# The Chiesa–Ceperley–Zhang filtered force estimator

## Statement

**Conventions.** Hartree atomic units are used. A point nucleus of charge $Z$ is fixed at the origin, and the $x$ component of the force on it is sought. The polar angle $\theta$ is measured from the $x$ axis, so that $x=r\cos\theta$. The $N$ electrons have a normalised wave function $\Psi$. Configurations are drawn from $|\Psi|^2$, and angle brackets denote averages over this distribution. The electron density $\rho$ integrates to $N$, so that $\langle\sum_i w(\mathbf r_i)\rangle=\int\rho\,w\,d^3r$ for a one-electron function $w$.

The force that the electrons exert on the nucleus is $F=\langle X_0\rangle$, where the bare estimator is

$$X_0=Z\sum_{i=1}^N\frac{x_i}{r_i^3}. \tag{1}$$

The radial force density is defined by

$$f(r)=Z\int\rho(\mathbf r)\cos\theta\,d\Omega . \tag{2}$$

**Premises.**

1. $\Psi$ is continuous, $\rho$ is bounded by a constant $\rho_{\max}$, and $\rho(0)>0$.
2. Near the nucleus $\rho(\mathbf r)=\rho_s(r)+\mathbf d\cdot\mathbf r+O(r^2)$, uniformly in direction. Here $\mathbf d$ is a constant vector, and $\rho_s$ is a continuous, spherically symmetric function that contains the nuclear cusp.
3. A radius $R_0>0$, an integer $M\ge1$ and a real exponent $m>-1/2$ are chosen.

**Result.**

**(a)** The bare estimator has infinite variance.

**(b)** The force is $F=\int_0^\infty f\,dr$, and $f$ vanishes linearly at the nucleus: $f(r)=\tfrac{4\pi}{3}Zd_x\,r+O(r^2)$.

**(c)** Let $f$ be replaced on $0<r<R_0$ by its least-squares fit $\sum_{k=1}^M a_kr^k$ with weight $r^m$. The resulting force $\tilde F$ is the mean of the filtered estimator

$$X=Z\sum_{i=1}^N g(r_i)\frac{x_i}{r_i^3},\qquad g(r)=\begin{cases}\sum_{k=1}^M c_k\,r^{k+m}, & r<R_0,\\ 1, & r\ge R_0,\end{cases} \tag{3}$$

where $\mathbf c=S^{-1}\mathbf h$ and, for $k,j=1,\dots,M$,

$$S_{kj}=\frac{R_0^{\,m+k+j+1}}{m+k+j+1},\qquad h_j=\frac{R_0^{\,j+1}}{j+1}. \tag{4}$$

**(d)** The bias $B=\tilde F-F$ is zero if $f$ is a combination of $r,\dots,r^M$ inside $R_0$. If $f$ has an expansion $f=\sum_{j=1}^{M+1}f_jr^j+O(r^{M+2})$, then as $R_0\to0$

$$B=\frac{(-1)^{M+1}f_{M+1}R_0^{\,M+2}}{(M+1)(M+2)}\prod_{k=1}^M\frac{m+k}{m+k+M+2}+O(R_0^{\,M+3}). \tag{5}$$

**(e)** The variance $\sigma^2$ of $X$ is finite:

$$\sigma^2\le\frac{4\pi}{3}\,\frac{NZ^2\rho_{\max}K}{R_0}. \tag{6}$$

The number $K$ is fixed by $M$ and $m$. For $m=2$ it is $K=(M+2)^2/4$.

## Proof

### 1. The bare estimator

With the nucleus at $\mathbf R$, its interaction with the electrons is $V=-Z\sum_i|\mathbf r_i-\mathbf R|^{-1}$. Differentiation gives

$$-\frac{\partial V}{\partial R_x}\bigg|_{\mathbf R=0}=Z\sum_i\frac{x_i}{r_i^3}=X_0 .$$

An electron at positive $x$ therefore pulls the nucleus towards positive $x$. If $\Psi$ is a normalised, nondegenerate eigenstate, the Hellmann–Feynman theorem identifies $\langle X_0\rangle$ with the electronic contribution to minus the energy gradient. For any other $\Psi$, $F$ is the electrostatic force of the density $\rho$. The forces from other fixed nuclei and from an external field do not depend on the electron positions, and they are added without sampling.

The mean exists because $|x|/r^3\le r^{-2}$. This bound is integrable against a bounded density near the origin, and it is bounded elsewhere.

For the second moment, note that $\rho(0)=N\int|\Psi(0,\mathbf r_2,\dots,\mathbf r_N)|^2\,d^3r_2\cdots d^3r_N$ is positive. Hence there is a configuration with electron 1 on the nucleus, the others away from it, and $\Psi\ne0$. By continuity, $|\Psi|^2$ exceeds a positive constant in a neighbourhood of that configuration, and the terms of (1) with $i\ge2$ are bounded there.

Call the first term $a$ and the sum of the others $b$. The inequality $(a+b)^2\ge a^2/2-b^2$ shows that $\langle X_0^2\rangle$ diverges if the integral of $a^2$ over a small ball of radius $\delta$ does. With a core of radius $\varepsilon$ excluded,

$$\int_{\varepsilon<r<\delta}\frac{x^2}{r^6}\,d^3r=\int\cos^2\theta\,d\Omega\int_\varepsilon^\delta\frac{dr}{r^2}=\frac{4\pi}{3}\left(\frac1\varepsilon-\frac1\delta\right).$$

This grows without bound as $\varepsilon\to0$, which proves (a).

### 2. The radial force density

In spherical coordinates the factor $r^2$ of the volume element cancels the inverse square of the force:

$$F=Z\int_0^\infty r^2\,dr\int d\Omega\;\rho\,\frac{\cos\theta}{r^2}=\int_0^\infty f(r)\,dr .$$

Now insert premise 2 into (2). The spherical part drops out, because $\int\cos\theta\,d\Omega=0$. The terms in $d_y$ and $d_z$ vanish on integration over the azimuth. The term in $d_x$ contains $\int\cos^2\theta\,d\Omega=4\pi/3$, so

$$f(r)=\frac{4\pi}{3}Zd_x\,r+O(r^2).$$

This proves (b).

Since $\cos\theta$ is a spherical harmonic with $\ell=1$, orthogonality shows that $f$ is determined by the p-wave part of the density. The divergence in step 1 comes from $\rho(0)$, which belongs to the s-wave part. The s wave thus contributes nothing to the mean while making the variance infinite, and the purpose of the filter $g$ is to suppress it near the nucleus.

### 3. From the fit to the filter

Because $f(0)=0$, the fitting polynomial is given no constant term. Its coefficients minimise

$$\chi^2=\int_0^{R_0}r^m\Big[f(r)-\sum_{k=1}^Ma_kr^k\Big]^2dr .$$

Setting $\partial\chi^2/\partial a_k=0$ gives the normal equations

$$\sum_{j=1}^MS_{kj}a_j=b_k,\qquad S_{kj}=\int_0^{R_0}r^{m+k+j}\,dr,\qquad b_k=\int_0^{R_0}r^{m+k}f(r)\,dr .$$

The integral for $S_{kj}$ is the expression in (4). The matrix $S$ is symmetric, and for any nonzero real vector $\mathbf v$

$$\mathbf v^{\mathsf T}S\,\mathbf v=\int_0^{R_0}r^m\Big(\sum_kv_kr^k\Big)^2dr>0 .$$

It is therefore positive definite and invertible, and $\mathbf a=S^{-1}\mathbf b$ is the unique minimum.

The fitted force from inside the sphere is the integral of the polynomial, taken without the weight. Since $\int_0^{R_0}r^j\,dr=h_j$, and since $S^{-1}$ is symmetric,

$$\int_0^{R_0}\sum_ja_jr^j\,dr=\mathbf h^{\mathsf T}S^{-1}\mathbf b=\mathbf c^{\mathsf T}\mathbf b=\int_0^{R_0}\Big(\sum_kc_kr^{k+m}\Big)f(r)\,dr .$$

The sum in the last integrand is $g$. Add the unchanged force from $r\ge R_0$, where $g=1$, and restore the angular integral from (2):

$$\tilde F=\int_0^\infty g\,f\,dr=Z\int\rho\,g(r)\,\frac{x}{r^3}\,d^3r=\langle X\rangle . \tag{7}$$

This proves (c). The vector $\mathbf c$ does not depend on $\rho$, so it can be computed before any sampling. Averaging $X$ then performs the fit and its integration together, without a histogram of $f$.

### 4. The filter in closed form

Put $u=r/R_0$ and $c_k=\gamma_kR_0^{-(k+m)}$. Then $g(r)=G(u)$, with $G(u)=\sum_k\gamma_ku^{k+m}$ for $u<1$ and $G=1$ otherwise. The radius cancels from $S\mathbf c=\mathbf h$, leaving

$$\sum_{k=1}^M\frac{\gamma_k}{m+k+j+1}=\frac1{j+1},\qquad j=1,\dots,M. \tag{8}$$

To solve these equations, define the rational function

$$Q(s)=\frac1{s+1}-\sum_{k=1}^M\frac{\gamma_k}{s+m+k+1}. \tag{9}$$

For $s>-1$, term-by-term integration shows that

$$Q(s)=\int_0^1[1-G(u)]\,u^s\,du. \tag{10}$$

Equations (8) say that $Q(1)=\dots=Q(M)=0$. When (9) is put over a common denominator, its numerator is a polynomial of degree at most $M$. These $M$ zeros fix that polynomial up to a constant $C$:

$$Q(s)=\frac{C}{s+1}\prod_{k=1}^M\frac{s-k}{s+m+k+1}. \tag{11}$$

The poles are distinct, because $m+k>0$. By (9) the residue at $s=-1$ is 1. In (11) the same residue is $C(-1)^M(M+1)!/\prod_k(m+k)$, so

$$C=\frac{(-1)^M}{(M+1)!}\prod_{k=1}^M(m+k). \tag{12}$$

The residue at $s=-(m+k+1)$ is $-\gamma_k$. At this point the numerator factors of (11) multiply to $(-1)^M\prod_l(m+k+l+1)$, and the factor $s+1$ equals $-(m+k)$. The remaining denominator factors give $\prod_{l\ne k}(l-k)=(-1)^{k-1}(k-1)!\,(M-k)!$. Hence

$$\gamma_k=\frac{(-1)^{k-1}\prod_{l=1}^M(m+l)(m+k+l+1)}{(M+1)!\,(m+k)\,(k-1)!\,(M-k)!}. \tag{13}$$

### 5. The bias

Subtracting $F=\int_0^\infty f\,dr$ from (7) gives

$$B=-\int_0^{R_0}(1-g)\,f\,dr=-R_0\int_0^1[1-G(u)]\,f(R_0u)\,du. \tag{14}$$

By (10), a term $f_jr^j$ in $f$ contributes $-f_jR_0^{\,j+1}Q(j)$ to $B$. This vanishes for $j=1,\dots,M$, which proves the first part of (d).

Under the expansion assumed in (d), the first surviving term has $j=M+1$. The remainder contributes $O(R_0^{\,M+3})$, because $G$ is bounded and independent of $R_0$. At $s=M+1$ the numerator factors of (11) multiply to $M!$, and with (12)

$$Q(M+1)=\frac{(-1)^M}{(M+1)(M+2)}\prod_{k=1}^M\frac{m+k}{m+k+M+2}.$$

Multiplication by $-f_{M+1}R_0^{\,M+2}$ gives (5).

### 6. The variance

The Cauchy–Schwarz inequality gives $(\sum_iw_i)^2\le N\sum_iw_i^2$, with equality for $N=1$. Apply it to (3), and define

$$q(r)=\int\rho(\mathbf r)\cos^2\theta\,d\Omega .$$

The second moment then obeys

$$\langle X^2\rangle\le NZ^2\int_0^\infty\frac{g(r)^2q(r)}{r^2}\,dr=\frac{NZ^2}{R_0}\int_0^\infty\frac{G(u)^2\,q(R_0u)}{u^2}\,du. \tag{15}$$

By premise 1, $q\le4\pi\rho_{\max}/3$. The integral that remains is

$$K=\int_0^\infty\frac{G(u)^2}{u^2}\,du=1+\sum_{k,l=1}^M\frac{\gamma_k\gamma_l}{2m+k+l-1}, \tag{16}$$

where the 1 comes from $u>1$. The lowest power in the integrand is $u^{2m}$, from $k=l=1$. It is integrable at the origin because $m>-1/2$. Thus $K$ is finite, and $\sigma^2\le\langle X^2\rangle$ gives (6).

For $m=2$ the denominator in (16) is $k+l+3$, the same as in (8) with $j=l$. The sum over $k$ therefore equals $1/(l+1)$, and comparison with (9) gives

$$K=1+\sum_{l=1}^M\frac{\gamma_l}{l+1}=-Q(-2).$$

In this case (12) gives $C=(-1)^M(M+2)/2$. The product in (11) at $s=-2$ is $(-1)^M\prod_k(k+2)/(k+1)=(-1)^M(M+2)/2$, and $s+1=-1$. Hence $K=(M+2)^2/4$, which completes the proof of (e).

### 7. Balance of bias and noise

For one electron, (15) is an equality. As $R_0\to0$, $q(R_0u)$ tends to $4\pi\rho(0)/3$ at each $u$, while $\tilde F$ stays bounded by (14). Dominated convergence then gives

$$\lim_{R_0\to0}R_0\,\sigma^2=\frac{4\pi}{3}Z^2\rho(0)\,K .$$

Shrinking the sphere thus removes the bias at the cost of a variance that grows as $1/R_0$.

The mean of $n$ independent samples of $X$ has a root-mean-square error $\Delta$ about $F$ given by

$$\Delta^2=B^2+\frac{\sigma^2}{n}. \tag{17}$$

By (5) and (6), the two terms are $O(R_0^{\,2M+4})$ and $O(1/(nR_0))$. The choice $R_0\propto n^{-1/(2M+5)}$ makes these orders equal. Under the expansion assumed in (d), the error then tends to zero as $\Delta=O(n^{-(M+2)/(2M+5)})$.

## Illustration: hydrogen in a uniform field

Take $Z=N=1$ and a field $\mathcal E$ along $+x$. The electronic Hamiltonian is $H_0+\mathcal Ex$, with $H_0=-\tfrac12\nabla^2-1/r$. The unperturbed ground state is $\psi_0\propto e^{-r}$, with energy $-\tfrac12$.

The first-order correction $\mathcal E\psi_1$ obeys $(H_0+\tfrac12)\psi_1=-x\psi_0$. Writing $\psi_1=-p(r)\cos\theta\,\psi_0$ reduces this equation to

$$\tfrac12p''-p'+\frac{p'}{r}-\frac{p}{r^2}=-r,$$

which is satisfied by $p=r+r^2/2$. The state to be sampled is taken to be the normalised first-order function

$$\Psi=\frac{e^{-r}}{\sqrt{\pi A}}\,\big[1-\mathcal E\,p(r)\cos\theta\big].$$

The integrals $\int_0^\infty r^je^{-2r}dr=j!/2^{j+1}$ give the normalisation constant

$$A=1+\frac{4\mathcal E^2}{3}\int_0^\infty r^2p^2e^{-2r}\,dr=1+\frac{43}{8}\mathcal E^2 .$$

The density $\rho=\Psi^2$ satisfies premises 1 and 2, with $\rho_s=e^{-2r}/(\pi A)$ and $d_x=-2\mathcal E/(\pi A)$. In the angular integrals, the part of $\rho$ that is odd in $\cos\theta$ gives $f$, and the even part gives $q$:

$$f(r)=-\frac{8\mathcal E}{3A}\Big(r+\frac{r^2}{2}\Big)e^{-2r},\qquad q(r)=\frac{4e^{-2r}}{A}\Big(\frac13+\frac{\mathcal E^2p^2}{5}\Big).$$

The force density vanishes linearly, as (b) requires. Its integral is

$$F=-\frac{8\mathcal E}{3A}\Big(\frac14+\frac18\Big)=-\frac{\mathcal E}{A}.$$

To first order in $\mathcal E$, the pull of the displaced electron therefore cancels the direct force $+\mathcal E$ of the field on the proton.

Choose $\mathcal E$ = 0.01 atomic units, $R_0$ = 1 bohr and $m$ = 2. Then $F/\mathcal E$ = -0.99946. The filter follows from (13); for $M=3$ its coefficients are $\gamma_1$ = 87.5, $\gamma_2$ = -210.0 and $\gamma_3$ = 126.0.

In the table, $B$ is obtained by quadrature from (14). The variance is $\sigma^2=\langle X^2\rangle-\tilde F^2$, with $\langle X^2\rangle$ from (15) taken as an equality. The last column is the error (17) for $n$ = 1.0 × 10⁹ independent samples.

| $M$ | $\tilde F/\mathcal E$ | $B/F$ | $\sigma$ (hartree/bohr) | $\Delta/\lvert F\rvert$ |
|---|---|---|---|---|
| 1 | -0.86255 | −0.137 | 0.616 | 0.137 |
| 2 | -0.97675 | −0.0227 | 1.15 | 0.0230 |
| 3 | -0.99702 | −0.00245 | 1.74 | 0.00603 |
| 4 | -0.99930 | −1.58 × 10⁻⁴ | 2.36 | 0.00746 |

Each added power lowers the magnitude of the bias and raises the standard deviation. At this sample size the bias exceeds the standard error $\sigma/\sqrt n$ for $M=1$ and $M=2$, and it lies below the standard error for $M=3$ and $M=4$. Of the four filters, $M=3$ gives the smallest total error, 0.60 percent of the electronic force. The bare estimator, applied to the same state, has an infinite root-mean-square error at every sample size.

The sample size $n$ is varied in the figure, which shows the relative error $\Delta/|F|$ from (17) for the four filters at $\mathcal E$ = 0.01 atomic units, $R_0$ = 1 bohr and $m$ = 2. Each curve falls as $n^{-1/2}$ while the noise dominates and then levels off at its bias $|B/F|$. The best order therefore rises with the sample size: of the four, $M=3$ gives the smallest error between $n$ = 3.4 × 10⁷ and $n$ = 4.2 × 10⁹, and $M=4$ beyond that.

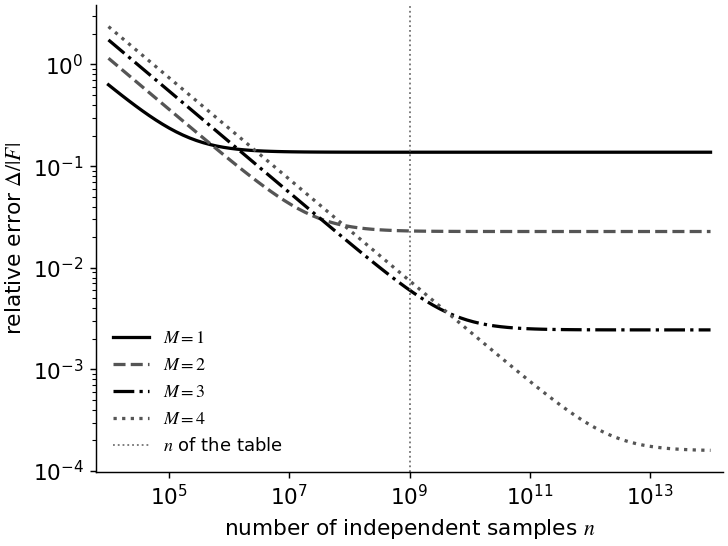

